JOULE-OPTIMAL OVERDRIVE AT FIXED WRITE ERROR

The short argument for a perpendicular magnetic tunnel junction runs in four lines.

(a) A write pulse of current I and length t meets the error target if (I/Ic0 − 1) t = L.
(b) At constant resistance R the pulse dissipates E = I² R t.
(c) With x = I/Ic0, eliminating t gives E = R Ic0² L x²/(x − 1).
(d) The minimum lies at I = 2 Ic0 and t = L, where E = 4 R Ic0² L.

The comments below supply the steps between these lines. Ic0 is the critical current at zero temperature, L is a time, and I is counted positive in the direction that drives the reversal.

Comment 1, on line (a): the model behind the pulse rule

The free layer is a single unit vector m with polar angle θ from the easy axis z, which is normal to the film. The premises are:

– The anisotropy field is B = Bk cos θ z. No other field acts.
– The spin polarisation of the current lies along z, and its torque is of the damping type. Its strength b, expressed as a field, is proportional to I.
– The layer starts near θ = 0 with a thermally distributed angle θ₀. During and after the pulse its motion is deterministic.

The equation of motion in Landau–Lifshitz form, with damping constant α and γ′ = γ/(1 + α²), where γ > 0 is the magnitude of the gyromagnetic ratio, is

dm/dt = −γ′ m × B − αγ′ m × (m × B) + γ′ b m × (m × z).

Take its z component. The precession term is perpendicular to z and drops out. For the other two terms,

m × (m × z) = m cos θ − z, with z component cos² θ − 1 = −sin² θ.

Since m_z = cos θ, the left side is −sin θ dθ/dt. Hence

−sin θ dθ/dt = αγ′ Bk cos θ sin² θ − γ′ b sin² θ.

Division by −sin θ gives

dθ/dt = γ′ sin θ (b − α Bk cos θ).

Define τ = 1/(αγ′ Bk). At small θ the angle grows if b > α Bk and shrinks if b < α Bk. The current at which b = α Bk is therefore Ic0, and b/(α Bk) = I/Ic0 = x. The angle equation becomes

dθ/dt = (sin θ/τ)(x − cos θ).

Comment 2, on line (a): where the factor (x − 1) comes from

Replace the angle by s = ln tan(θ/2). Its derivative is ds/dθ = 1/sin θ, so the factor sin θ cancels:

ds/dt = (x − cos θ)/τ.

For 0 < θ < π we have cos θ < 1, and therefore

ds/dt > (x − 1)/τ.

Integrating over a pulse of constant current and length t gives

s(t) > s₀ + (x − 1) t/τ, where s₀ = ln tan(θ₀/2).

The equator θ = π/2 corresponds to s = 0. If the pulse ends with s > 0, the angle equation with x = 0 reads dθ/dt = −sin θ cos θ/τ. This is positive beyond the equator, so the layer relaxes to θ = π and the write succeeds. A sufficient condition for success is thus

(x − 1) t ≥ −τ s₀ = τ ln cot(θ₀/2).

The smaller the initial angle, the longer the pulse this condition asks for. Line (a) is this condition with the equality sign, applied to the smallest initial angle that the error target obliges us to serve.

Comment 3, on line (a): how the error target fixes L

Let the energy barrier be Δ times the thermal energy kT. The anisotropy energy is then Δ kT sin² θ. Near the pole it is taken as Δ kT θ², and the solid-angle weight sin θ dθ is taken as θ dθ. With the range extended to infinity, the normalised density of the initial angle is

p(θ₀) = 2Δ θ₀ exp(−Δ θ₀²).

The probability of starting below an angle θc is

W = ∫ from 0 to θc of p(θ₀) dθ₀ = 1 − exp(−Δ θc²).

Solving for the angle gives

θc = √(−ln(1 − W)/Δ).

Choose W small enough that θc < π/2, and set

L = τ ln cot(θc/2).

By Comment 2, a pulse with (x − 1) t = L switches every layer that starts at θc or above. Failures can come from smaller initial angles alone, so the write-error probability is at most W. "Fixed write error" therefore means a fixed guaranteed bound W.

The formula for L contains τ, Δ and W, but neither I nor t. This independence is what allows L to be treated as a constant in the minimisation.

Comment 4, on line (b): which energy is counted

The dissipated power is I² R. For a rectangular pulse with constant R, its time integral is I² R t. The premise of constant R means that the same resistance is used at every current and throughout the reversal.

The square of the current is essential. Suppose instead that the energy drawn from a supply at a fixed voltage V were counted, with the current set by other means. That energy is V I t, and the pulse rule turns it into

V I t = V Ic0 L x/(x − 1) = V Ic0 L [1 + 1/(x − 1)].

This falls steadily as x grows and has no minimum at finite current. The optimum in line (d) belongs to the Joule energy I² R t.

Comment 5, on line (c): why t must be eliminated first

Differentiating I² R t with respect to I at fixed t gives 2 I R t, which is positive for every I > 0. That derivative compares pulses with different error bounds. To compare pulses with the same bound, t has to follow the current:

t = L/(x − 1), with x > 1.

The restriction x > 1 is required because t and L are both positive. Substituting I = x Ic0 and this t,

E(x) = (x Ic0)² R L/(x − 1) = R Ic0² L x²/(x − 1).

The energy grows without bound at both ends of the range. As x approaches 1 from above, the numerator tends to 1 and the denominator to 0, because the pulse becomes arbitrarily long. As x tends to infinity, x²/(x − 1) grows like x, because the current squared outruns the shortening of the pulse.

Comment 6, on line (d): the derivative in full

Write f(x) = x²/(x − 1). The quotient rule gives

f′(x) = [2x(x − 1) − x²]/(x − 1)² = x(x − 2)/(x − 1)².

For x > 1 the factors x and (x − 1)² are positive, so the sign of f′ is the sign of x − 2. The energy falls for 1 < x < 2 and rises for x > 2. Hence x = 2 is the global minimum on the permitted range. The other root, x = 0, lies outside that range.

At x = 2,

I = 2 Ic0, t = L/(2 − 1) = L, f(2) = 4/1 = 4,

and therefore

E_min = 4 R Ic0² L.

The position of the minimum depends on neither R nor L. A stricter error target lengthens the optimal pulse and leaves its current unchanged.

Comment 7, on line (d): the same minimum without calculus

Let y = x − 1 be the overdrive. Then

f = (1 + y)²/y = y + 2 + 1/y = 4 + (y − 1)²/y.

The last term is non-negative for y > 0 and vanishes at y = 1. This proves the minimum again and gives the cost of missing it:

E/E_min = 1 + (y − 1)²/(4y).

The expression is unchanged when y is replaced by 1/y. Every non-optimal energy therefore belongs to two pulses, one with overdrive y and length L/y, the other with overdrive 1/y and length L y. For example, x = 3/2 with t = 2L and x = 3 with t = L/2 both cost 9/8 of the minimum.

Comment 8, on line (d): a limit on current or time

Suppose the current may not exceed I_max, with Ic0 < I_max < 2 Ic0. By Comment 6 the energy falls all the way up to I_max. The best permitted pulse uses I = I_max and t = L/(I_max/Ic0 − 1), which is longer than L.

Suppose instead that the pulse may not exceed t_max, with t_max < L. The pulse rule then demands x ≥ 1 + L/t_max > 2. The energy rises in this region, so the best choice is the smallest permitted current:

I = Ic0 (1 + L/t_max), t = t_max.

If both I = 2 Ic0 and t = L are permitted, the limits leave the optimum where it was.

Comment 9, on lines (a) to (d): can a shaped pulse do better?

Let the current vary in time, x = x(t), over a pulse of any length T. The inequality of Comment 2 holds at each instant, so its integral replaces the pulse rule by

∫ (x − 1) dt = L, taken from 0 to T.

The energy is E = R Ic0² ∫ x² dt. Use the identity

x² = 4(x − 1) + (x − 2)².

Integration gives

E = R Ic0² [4L + ∫ (x − 2)² dt].

The remaining integral is non-negative. It vanishes for a piecewise continuous pulse when x = 2 at all times, apart from isolated instants. The constraint then gives T = L. Under this pulse rule, the rectangular pulse at 2 Ic0 is thus the best among all shapes and lengths.

As a check, let the current rise linearly from Ic0 to 3 Ic0 during a time L. The average of x − 1 is 1, so the constraint is met. The energy is 13/3 R Ic0² L, which exceeds the minimum by 1/3 R Ic0² L, the value of the squared term.

Comment 10, on the constant L: the price of a lower error rate

For small W, −ln(1 − W) approaches W and cot(θc/2) approaches 2/θc. The difference between L and its limiting form then tends to zero:

L → τ ln(2/θc) → (τ/2) ln(4Δ/W).

In this limit, lowering W by a factor of ten adds (τ/2) ln 10 to L. Since E_min is proportional to L, the added energy per factor of ten is

δE = 4 R Ic0² (τ/2) ln 10 = 2 R Ic0² τ ln 10.

The energy grows with the logarithm of 1/W because the layer escapes from the pole exponentially: a tenfold smaller θc² costs a fixed additional time at a given current.

Comment 11, on line (a): how much margin the pulse rule contains

The rule replaced cos θ by 1. The model can also be integrated without that step. From s = ln tan(θ/2) follows cos θ = −tanh s, so

ds/dt = (x + tanh s)/τ.

Let ℓ = L/τ. A layer starting at θc has s = −ℓ and reaches the equator after

t_c = τ ∫ from −ℓ to 0 of ds/(x + tanh s).

An antiderivative of the integrand is

[x s − ln(x cosh s + sinh s)]/(x² − 1),

as differentiation confirms: the numerator has the derivative (x² − 1) cosh s/(x cosh s + sinh s). Inserting the limits and writing the hyperbolic functions as exponentials gives

t_c = τ {(x + 1) ℓ − ln[2x/((x − 1) + (x + 1) e^(−2ℓ))]}/(x² − 1).

The argument of the logarithm exceeds 1, because 2x = (x − 1) + (x + 1) and e^(−2ℓ) < 1. Hence t_c < L/(x − 1), and the pulse rule errs on the safe side. A pulse of length t_c makes the error probability equal to W, since layers starting above θc have crossed the equator by then and layers starting below it have not.

The product (x − 1) t_c depends on x through the logarithmic term. The optimum at x = 2 is therefore the optimum of the guaranteed rule with constant L. Minimising x² t_c instead gives the optimum at an error probability equal to W; the illustration evaluates both.

Comment 12: numerical illustration

Take a perpendicular junction with Ic0 = 30 μA and L = 5 ns. Its resistance is assumed to be R = 5000 Ω. The optimal pulse has

I = 2 Ic0 = 60 μA,
t = L = 5 ns,
I R = 0.300 V,
E_min = 4 R Ic0² L = 90 fJ.

The two pulses from Comment 7 show the cost of leaving the optimum:

x = 3/2: I = 45 μA, t = 10 ns, E = 101 fJ.
x = 3: I = 90 μA, t = 2.50 ns, E = 101 fJ.

To attach an error rate to L, assume τ = 0.5 ns and Δ = 60. Then θc = 2 arctan(e^(−L/τ)), and the guaranteed bound is W = 4.95 × 10⁻⁷. By the small-W formula of Comment 10, each further factor of ten in W costs 10.4 fJ.

For the same W, the integrated crossing time at x = 2 is 4.77 ns, against 5 ns from the pulse rule. Minimising x² t_c numerically puts the optimum at x = 1.93, with an energy of 85.7 fJ. This is 4.7 percent below E_min. The difference is the energy paid, in this model, for the simple rule with constant L.

Joule energy per pulse, E, is plotted against x = I/Ic0 for the pulse rule and for the integrated crossing time, with Ic0 = 30 μA, R = 5000 Ω, L = 5 ns and τ = 0.5 ns held fixed. Both curves rise steeply towards x = 1 and more gently at high current; the integrated one lies lower throughout, with its minimum slightly to the left of x = 2.

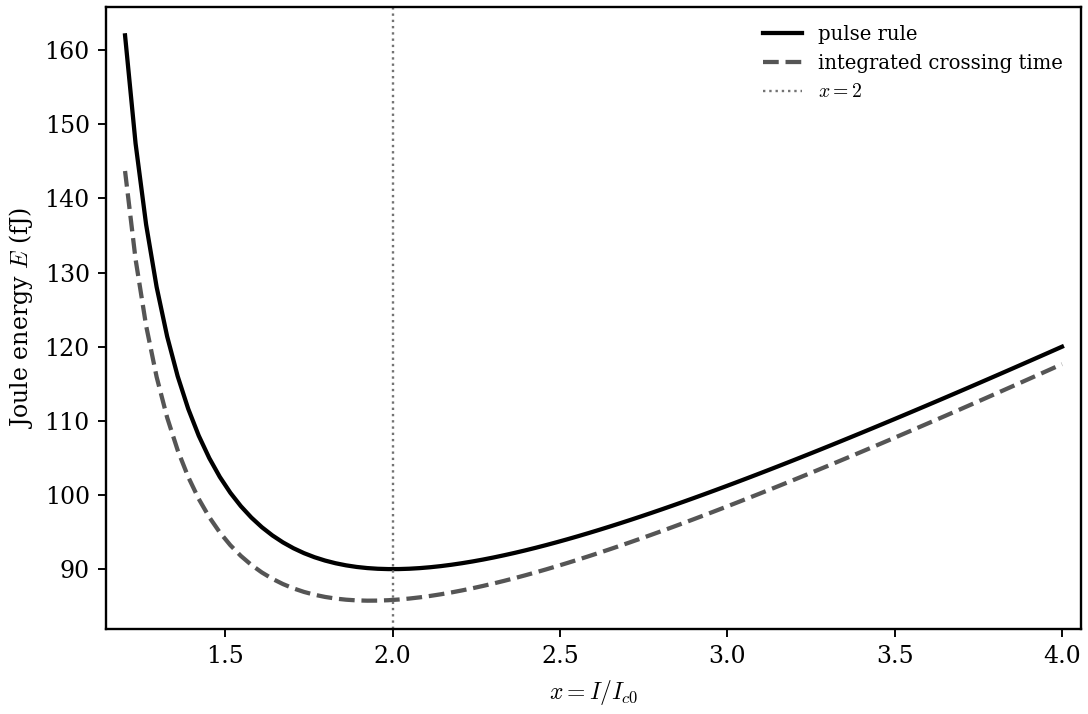

